# Throughput limit of avalanche diodes on a shared OR bus

## Statement

$N$ avalanche-diode cells drive one OR line. Each cell fires at the mean rate $r$, and each avalanche holds the line high for a time $w$. If a cell can fire again at once, even during its own pulse, the line shows separate rising edges at the mean rate

$$R = N r\,e^{-N r w}.$$

The largest value of this rate, and the load at which it is reached, are

$$R_{\max}=\frac{1}{e\,w}\qquad\text{at}\qquad N r=\frac1w .$$

The number of cells and the rate per cell enter through their product, so $R_{\max}$ does not depend on $N$.

If a cell is instead blind for the whole length of its own pulse, the maximum depends on $N$. That case is stated and proved in the last section.

## Conventions and premises

- The total avalanche rate is $\Lambda = N r$, and the dimensionless load is $u=\Lambda w$.
- The avalanches of each cell form a Poisson process of constant rate $r$, which includes photon-triggered and dark avalanches. Different cells are independent, so there is no cross-talk, and after-pulsing is absent.
- An avalanche at time $t$ makes its cell's output high from $t$ to $t+w$. A second avalanche of the same cell within that time extends the output until $w$ after the second avalanche.
- The line is high when at least one cell output is high. An edge means a transition from low to high, and the counter behind the line registers every edge, however short the preceding low interval.

It follows that the line is low at time $t$ when no cell has fired during the preceding time $w$. Both proofs start from this fact.

## Values for a four-cell pixel

Take $N=4$ and unshortened pulses of $w=$ 10 ns, which reach the line at their full width. With cells that can fire again at once, the quantities at the maximum are:

- total avalanche rate: 1.00 × 10⁸ s⁻¹
- avalanche rate per cell: 2.50 × 10⁷ s⁻¹
- rate of separate edges: 3.68 × 10⁷ s⁻¹
- fraction of avalanches that produce an edge: 0.368
- fraction of time for which the line is high: 0.632

Halving $w$ doubles $R_{\max}$. Adding cells at fixed $w$ leaves $R_{\max}$ unchanged and lowers the rate per cell at which it is reached.

## First derivation: counting edges in a short interval

This route finds the probability of an edge in a short interval from the state of the line at its start.

**Step 1: the line is low.** The number of avalanches of one cell in a time $w$ has a Poisson distribution of mean $rw$. The probability that this number is zero is $e^{-rw}$. The cells are independent, so the probability that none has fired during the preceding time $w$ is the product

$$P_{\text{low}}=\left(e^{-rw}\right)^N=e^{-Nrw}.$$

**Step 2: an avalanche follows.** Consider the interval from $t$ to $t+\delta$, with $\delta<w$. The probability that at least one of the $N$ cells fires in it is

$$1-e^{-Nr\delta}=Nr\,\delta+O(\delta^2).$$

Poisson counts in disjoint intervals are independent. This probability is therefore the same whether the line is low or high at $t$.

**Step 3: edges in the interval.** If the line is low at $t$, the first avalanche in the interval produces an edge. The line then stays high for at least $w>\delta$, so no second edge fits into the interval. This case contributes

$$e^{-Nrw}\left[Nr\,\delta+O(\delta^2)\right]$$

to the expected number of edges.

If the line is high at $t$, an edge requires that the line first falls and then rises within $\delta$. The fall requires an avalanche between $t-w$ and $t-w+\delta$, and the rise requires another between $t$ and $t+\delta$. These two intervals are disjoint, and each contains an avalanche with a probability of order $\delta$. The contribution of this case is thus $O(\delta^2)$.

**Step 4: the rate.** Divide a time $T$ into $T/\delta$ such intervals and add the expectations. The expected number of edges is

$$\frac{T}{\delta}\left[Nr\,e^{-Nrw}\,\delta+O(\delta^2)\right]\;\longrightarrow\;Nr\,e^{-Nrw}\,T\qquad(\delta\to0).$$

Division by $T$ gives $R=Nr\,e^{-Nrw}$.

## Second derivation: the mean length of a cycle

This route follows the line from one rising edge to the next and computes the mean time between them.

**Step 1: the merged stream.** The superposition of $N$ independent Poisson processes of rate $r$ is a Poisson process of rate $\Lambda=Nr$. Its gaps $s$ between successive avalanches are independent and have the density $\Lambda e^{-\Lambda s}$. A gap exceeds $w$ with the probability

$$p=\int_w^\infty \Lambda e^{-\Lambda s}\,ds=e^{-\Lambda w}.$$

**Step 2: the number of extensions.** A cycle starts with the avalanche that raises the line. Each following gap shorter than $w$ extends the high state, and the first gap longer than $w$ ends it. The number $K$ of extensions has the distribution $p(1-p)^K$, with the mean

$$\langle K\rangle=\sum_{K=0}^{\infty}K\,p\,(1-p)^K=\frac{1-p}{p}.$$

**Step 3: the mean extension.** Gaps shorter than $w$ have the mean

$$g=\frac{1}{1-p}\int_0^w s\,\Lambda e^{-\Lambda s}\,ds
=\frac{1}{1-p}\left[\frac{1-p}{\Lambda}-pw\right].$$

**Step 4: the mean high time.** The high state consists of $K$ short gaps followed by a last pulse of full width $w$. For a given $K$ the short gaps are independent, each with mean $g$. Hence

$$B=w+\langle K\rangle g
=w+\frac1p\left[\frac{1-p}{\Lambda}-pw\right]
=\frac{1-p}{p\,\Lambda}
=\frac{e^{\Lambda w}-1}{\Lambda}.$$

**Step 5: the mean low time.** The low state lasts for the part of the long gap that exceeds $w$. Its mean is

$$\frac1p\int_w^\infty (s-w)\,\Lambda e^{-\Lambda s}\,ds=\frac1\Lambda .$$

**Step 6: the rate.** The mean cycle length is

$$B+\frac1\Lambda=\frac{e^{\Lambda w}}{\Lambda}.$$

Successive cycles are independent and have the same distribution. By the renewal theorem the long-run number of edges per unit time is the reciprocal of the mean cycle length:

$$R=\Lambda e^{-\Lambda w}=Nr\,e^{-Nrw}.$$

At $\Lambda w=1$ the mean high time is $B=(e-1)w$, which is 17.2 ns for the four-cell pixel.

## The maximum

The derivative of the edge rate with respect to the total avalanche rate is

$$\frac{dR}{d\Lambda}=(1-\Lambda w)\,e^{-\Lambda w}.$$

It is positive for $\Lambda<1/w$ and negative for $\Lambda>1/w$. The edge rate therefore has its greatest value at $\Lambda=1/w$, where $R=1/(ew)$.

The edge rate rises from zero to this value and then falls back towards zero. Each edge rate between zero and $R_{\max}$ thus belongs to two avalanche rates. For the four-cell pixel, a made-up reading of 2 × 10⁷ s⁻¹ is compatible with $\Lambda=$ 2.59 × 10⁷ s⁻¹ and with $\Lambda=$ 2.54 × 10⁸ s⁻¹. The mean edge rate alone cannot decide between them. The fraction of time for which the line is high, $1-e^{-\Lambda w}$, can: it is 0.228 in the first case and 0.921 in the second.

## What each route assumes

Both routes use the fixed pulse width, the extension of a pulse by a later avalanche and the counting of every low-to-high transition. They differ in what they require of the avalanches.

**The first route** uses three properties: Poisson counts in each cell, independence between cells, and independence between the past and the next short interval. It needs neither equal cells nor a constant rate. If cell $i$ has the continuous rate $r_i(t)$, put $\Lambda(t)=\sum_i r_i(t)$. The probability of a low line becomes the exponential of minus the expected number of avalanches in the preceding time $w$, and the same four steps give

$$R(t)=\Lambda(t)\exp\left[-\int_{t-w}^{t}\Lambda(t')\,dt'\right].$$

The result is an expectation at each instant, and no long-run limit is taken.

**The second route** uses independent, identically distributed gaps in the merged stream and a long observation time. The exponential density enters when the means are evaluated. For another gap distribution, with finite mean $m$ and probability $p>0$ of a gap longer than $w$, a cycle contains on average $1/p$ gaps. Wald's theorem then gives the mean cycle length $m/p$, and hence

$$R=\frac{p}{m}.$$

Insertion of $m=1/\Lambda$ and $p=e^{-\Lambda w}$ restores the stated law. This route requires a constant rate, because otherwise the cycles would not share one distribution.

## Cells that are blind during their own pulse

Now let each cell be unable to fire from its avalanche until the end of its pulse, and let avalanches that would have occurred in this time have no effect. The symbol $r$ here means the firing rate of a cell while it is ready. The other premises are unchanged. The edge rate becomes

$$R_{\text b}=\frac{N r}{(1+rw)^N},$$

and for $N\ge2$ its maximum is

$$R_{\text b,max}=\frac1w\left(1-\frac1N\right)^{N-1}\qquad\text{at}\qquad rw=\frac{1}{N-1}.$$

**Proof of the rate.** A cell alternates between a ready time of mean $1/r$ and a blind time $w$. In the steady state it is ready with the probability

$$\frac{1/r}{1/r+w}=\frac{1}{1+rw}.$$

The line is low when all $N$ independent cells are ready, which has the probability $(1+rw)^{-N}$. In that state the next avalanche comes at the rate $Nr$ and produces an edge. The product of the two factors is $R_{\text b}$.

**Proof of the maximum.** The logarithmic derivative is

$$\frac{d\ln R_{\text b}}{dr}=\frac1r-\frac{Nw}{1+rw}=\frac{1-(N-1)rw}{r(1+rw)}.$$

For $N\ge2$ it changes from positive to negative at $rw=1/(N-1)$. Insertion gives

$$R_{\text b,max}=\frac1w\,\frac{N}{N-1}\left(\frac{N-1}{N}\right)^N=\frac1w\left(1-\frac1N\right)^{N-1}.$$

For $N=1$ the derivative stays positive, and the edge rate approaches $1/w$ as $r$ grows.

**Comparison.** Since $1+rw<e^{rw}$ for $r>0$, the blind cells give more separate edges than the cells that can fire again at once, at equal $Nr$. For $N\to\infty$ the maximum $R_{\text b,max}$ tends to $1/(ew)$.

Blind cells are compared with cells that can fire again at once in the plot of the edge rate, multiplied by $w$, against the load $u=Nrw$, with $N=2$, 4 and 8 for the blind cells. The curves nearly coincide at small load and separate most clearly beyond the maximum, where the edge rate of the blind cells falls more slowly. As $N$ grows, the maximum for blind cells becomes lower and moves to smaller load, towards that of the cells that can fire again at once.

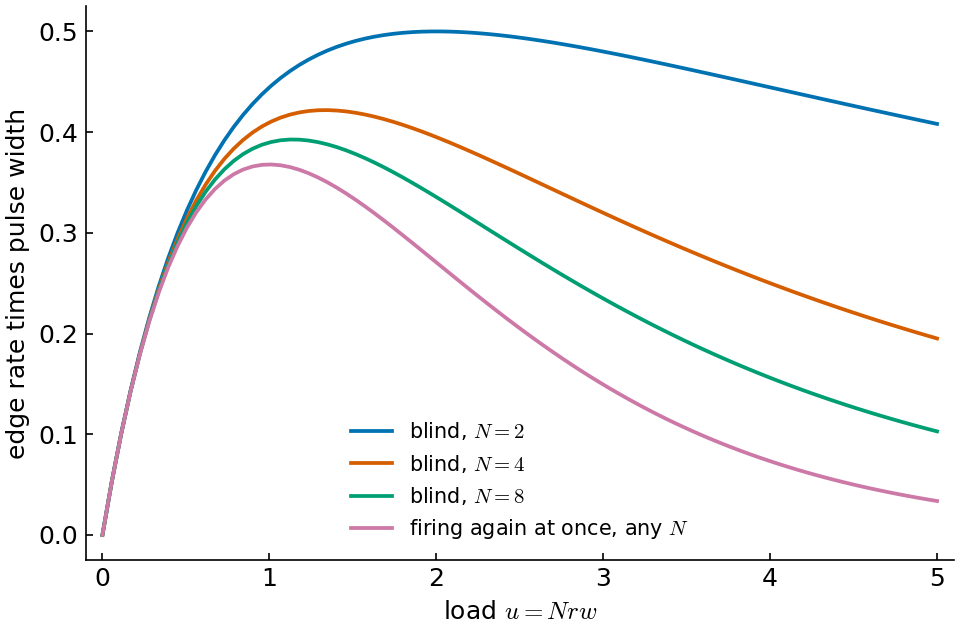

A blind cell fires at the actual mean rate $r/(1+rw)$. At the maximum this equals $1/(Nw)$, so the actual total avalanche rate is $1/w$ in both models.

For the four-cell pixel with blind cells, the maximum is 4.22 × 10⁷ s⁻¹, compared with 3.68 × 10⁷ s⁻¹ for cells that can fire again at once. The edge rates at four loads are:

| $Nrw$ | $Nr$ (s⁻¹) | $R$, firing again at once (s⁻¹) | $R_{\text b}$, blind during pulse (s⁻¹) |
|---|---|---|---|
| 0.1 | 1.00 × 10⁷ | 9.05 × 10⁶ | 9.06 × 10⁶ |
| 0.5 | 5.00 × 10⁷ | 3.03 × 10⁷ | 3.12 × 10⁷ |
| 1 | 1.00 × 10⁸ | 3.68 × 10⁷ | 4.10 × 10⁷ |
| 2 | 2.00 × 10⁸ | 2.71 × 10⁷ | 3.95 × 10⁷ |

With $u=Nrw$, the expansions of $e^{-u}$ and $(1+u/N)^{-N}$ agree up to the term linear in $u$. Their quadratic terms differ by $u^2/(2N)$. The edge rate is $u/w$ times the respective factor. The choice between the two models thus first affects the edge rate at third order in the load, and the difference at that order, $u^3/(2Nw)$, falls as $1/N$ at fixed $u$.